Dear colleague,

The thickness profile left by your tilted grinding spindle follows from the geometry of one circle. It shows that the two tilts are not equivalent: one makes a dish or a dome, while the other makes a cone whose peak is at the wafer centre, whichever way you turn the screw.

\section*{Premises and profile}

The wafer, of radius $a$, turns about the vertical $z$ axis on a flat chuck normal to that axis. The wheel lies above it and cuts with a thin rim of radius $R_w$ that passes through the wafer centre, where I set $z=0$. Wafer, wheel and chuck are rigid. The feed has stopped, the wafer has completed full turns, and the starting surface lay above the final one everywhere. Let $x$ run from the wafer centre towards the wheel centre and $y$ across it. The rim plane is $z=Ax+By$, with small slopes $A$ and $B$.

A rim point at distance $r$ from the wafer centre satisfies $x^2+y^2=r^2$ and $(x-R_w)^2+y^2=R_w^2$. Subtraction gives
\begin{equation}
x=\frac{r^2}{2R_w},\qquad y=\pm r\sqrt{1-\frac{r^2}{4R_w^2}} .
\end{equation}
Both points sweep the same circle on the wafer, and the lower one determines the surface. With $\beta=|B|$,
\begin{equation}
z(r)=\frac{A r^2}{2R_w}-\beta r\sqrt{1-\frac{r^2}{4R_w^2}} .
\label{profile}
\end{equation}
The sign of $B$ selects the half of the rim that cuts, and it drops out of the shape. Positive $A$ gives a dish, negative $A$ a dome.

\section*{Dimensional analysis}

The premises contain three lengths and two pure numbers, so $z/R_w$ is a function of $r/R_w$, $A$ and $B$. No property of silicon enters. Equation (\ref{profile}) is also homogeneous of degree one in the tilts: doubling both doubles every height. Let $V$ be the total thickness variation, highest minus lowest point over $0\le r\le a$. For $\beta>0$ it must then have the form
\begin{equation}
\frac{V}{a\beta}=G\!\left(\frac{A}{\beta},\lambda\right),\qquad \lambda=\frac{a}{2R_w},\qquad c=\sqrt{1-\lambda^2}.
\end{equation}
The rim reaches the wafer edge if $\lambda\le1$. I take $\lambda<1$ below and treat $\lambda\to1$ as a limit.

\section*{Three regimes and their crossovers}

Put $r=2R_w\sin\theta$, $T=\sqrt{A^2+\beta^2}$, $A=T\cos\delta$ and $\beta=T\sin\delta$, with $0<\delta<\pi$. The profile becomes
\begin{equation}
z=R_w\left[A-T\cos(2\theta-\delta)\right].
\end{equation}
It falls from the centre until $2\theta=\delta$, where $z=-R_w(T-A)$, and rises afterwards. This lowest circle lies on the wafer if $\delta<2\arcsin\lambda$. The edge height is $Aa^2/(2R_w)-ac\beta$, which is positive if $A/\beta>c/\lambda$. Hence there are two crossovers,
\begin{equation}
\frac{A_1}{\beta}=\frac{1-2\lambda^2}{2\lambda c},\qquad \frac{A_2}{\beta}=\frac{c}{\lambda},
\end{equation}
and three laws:
\begin{equation}
V=\left\{\begin{array}{ll}
ac\beta-\dfrac{Aa^2}{2R_w}, & A\le A_1,\\
R_w(T-A), & A_1\le A\le A_2,\\
R_w(T-A)+\dfrac{Aa^2}{2R_w}-ac\beta, & A\ge A_2.
\end{array}\right.
\label{laws}
\end{equation}

In the first two regimes $V$ falls as $A$ grows. In the third, $A/T\ge c$, so its slope is at least $R_w(1-c)(1+2c)>0$. For a given cone tilt the best dish tilt is therefore $A_2$, which brings the edge level with the centre. What remains is
\begin{equation}
V_{\min}=a\beta\,\frac{1-c}{2\lambda^2}.
\label{best}
\end{equation}
A dish tilt thus reduces the thickness variation caused by $B$ but cannot remove it.

\section*{Small and large parameters}

\emph{Radius.} Near the centre,
\begin{equation}
z=-\beta r+\frac{A r^2}{2R_w}+\frac{\beta r^3}{8R_w^2}+\dots
\end{equation}
The cone dominates there for any $\beta>0$. For $A>0$ the dish term balances the full cone term at $r=2R_w\beta/T$, provided this radius lies on the wafer.

\emph{Dish tilt.} For $A\gg\beta$, expanding $T$ in the third law gives
\begin{equation}
V=\frac{Aa^2}{2R_w}-ac\beta+\frac{R_w\beta^2}{2A}+\dots
\end{equation}
For large negative $A$ the first law applies as long as $A\le A_1$: dome and cone add linearly. For small $|A|$ and $\lambda<1/\sqrt2$ the same law gives the cone value $ac\beta$ with the correction $-Aa^2/(2R_w)$. For $\lambda>1/\sqrt2$ the second law gives $R_w(\beta-A+A^2/(2\beta)+\dots)$ instead.

\emph{Cone tilt.} These expansions also cover $\beta$. When it is small, $V$ starts from $|A|a^2/(2R_w)$ and changes by $-ac\beta$ for a dish and $+ac\beta$ for a dome. When it is large, the small-$|A|$ forms apply.

\emph{Wheel size.} For a large wheel, $\lambda\to0$,
\begin{equation}
\frac{A_1}{\beta}=\frac{1}{2\lambda}-\frac{3\lambda}{4}+\dots,\quad
\frac{A_2}{\beta}=\frac1\lambda-\frac\lambda2+\dots,\quad
V_{\min}=\frac{a\beta}{4}\left(1+\frac{\lambda^2}{4}+\dots\right).
\end{equation}
The dish screw loses leverage as $1/R_w$, while the compensated remainder tends to a quarter of the cone height $a\beta$. For the smallest wheel that covers the wafer, put $\lambda=1-\epsilon$. Then
\begin{equation}
V_{\min}=\frac{a\beta}{2}\left(1-\sqrt{2\epsilon}+\dots\right),\qquad \frac{A_2}{\beta}=\sqrt{2\epsilon}+\dots
\end{equation}
At this end the best dish tilt goes to zero, and compensation gains nothing.

\emph{Overall tilt.} For finite tilt, let $A$ and $B$ denote the vertical components of two orthogonal unit vectors in the rim plane, the first along the wheel diameter through the wafer centre. To first order they equal the slopes used above. Write $f(r)$ for the right side of (\ref{profile}). A rim point at straight-line distance $s$ from the wafer centre has height $f(s)$, and $s^2=r^2+z^2$. Therefore
\begin{equation}
z=f\!\left(\sqrt{r^2+z^2}\right)=f(r)+\frac{f'(r)f(r)^2}{2r}+\dots
\end{equation}
The correction is cubic in the tilts. Close to the centre $f(s)\simeq-\beta s$, which gives $z=-\beta r/\sqrt{1-\beta^2}$. This is twice the linear height at $\beta=\sqrt3/2$, so the crossover lies at tilts of order one.

\section*{Your wafer and wheel}

For a wafer of diameter 300 mm and a wheel of diameter 300 mm, $\lambda=1/2$. I assume a cone tilt $\beta$ of 10 $\mu$m/m. The crossovers are then at $A_1=$ 5.77 $\mu$m/m and $A_2=$ 17.3 $\mu$m/m. With assumed dish tilts on either side of them, (\ref{laws}) gives:

\begin{center}
\begin{tabular}{lll}
$A$ ($\mu$m/m) & Regime & $V$ ($\mu$m)\\
\hline
$-$20 & first & 2.80\\
0 & first & 1.30\\
10 & second & 0.621\\
17.3 & crossover $A_2$ & 0.402\\
40 & third & 1.89
\end{tabular}
\end{center}

Setting $A=A_2$ instead of zero lowers $V$ by a factor of 3.23. Under an assumed thickness budget of 1 $\mu$m, the permitted cone tilt rises from 7.70 to 24.9 $\mu$m/m.

The optimum is a kink, and its two sides differ. To first order, an assumed setting error of 1 $\mu$m/m below $A_2$ adds 20.1 nm, and the same error above it adds 54.9 nm. If you must miss, miss low.

The kink arises because the highest point of the wafer passes from the centre to the edge at $A_2$. The heights of centre and edge above the lowest point are plotted against $A$ for wafer and wheel diameters of 300 mm and 300 mm and a cone tilt $\beta$ of 10 $\mu$m/m. The higher of the two curves is $V$: it follows the falling centre curve up to their crossing at $A_2$, and the rising edge curve beyond it.

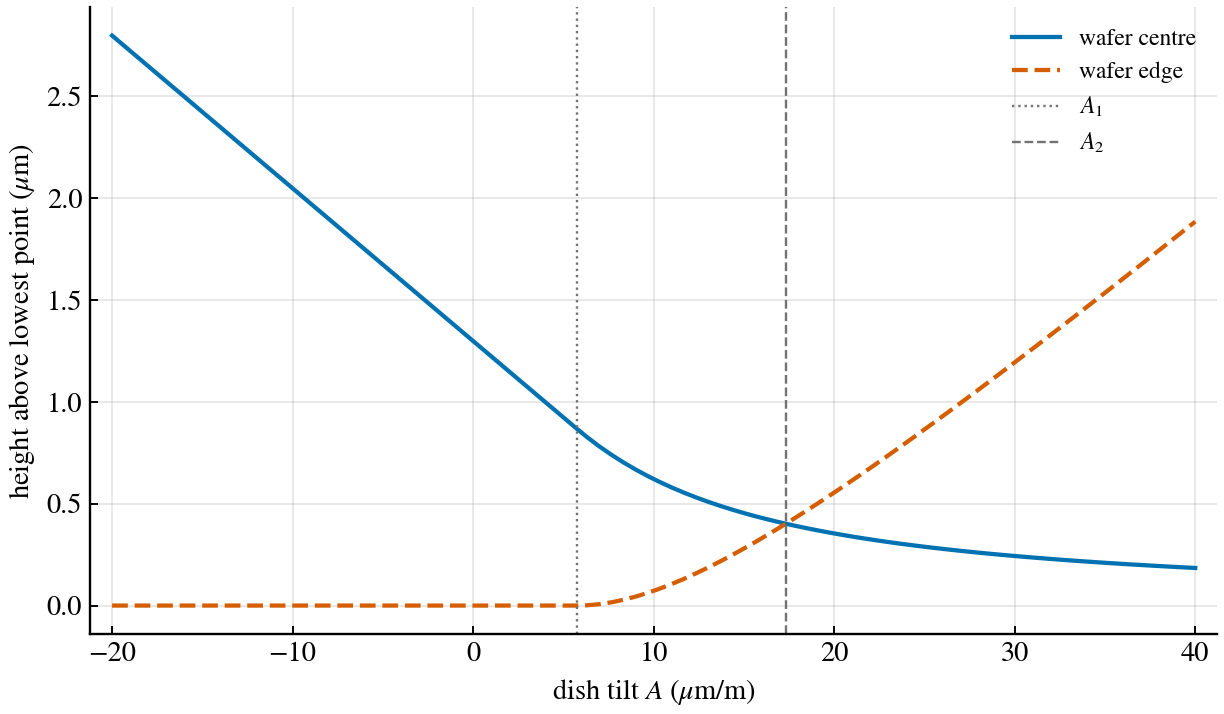

With the wafer fixed and $A=0$, the lowest circle moves inside the edge once the wheel diameter drops below $\sqrt2\,a$, or 212 mm. The rim no longer reaches the edge below a wheel diameter of 150 mm. For $A=0$ the finite-tilt correction at the edge, relative to the linear height, is $\beta^2(1-2\lambda^2)/2$, here 2.5 × 10⁻¹¹.

To separate the two tilts on a measured profile, fit (\ref{profile}) with $A$ and $\beta$ free. The slope at the centre gives $\beta$, and the edge height then gives $A$. The sign of $B$ cannot be recovered from the profile; reduce the cone tilt in one direction, and if the central peak grows, turn the screw the other way.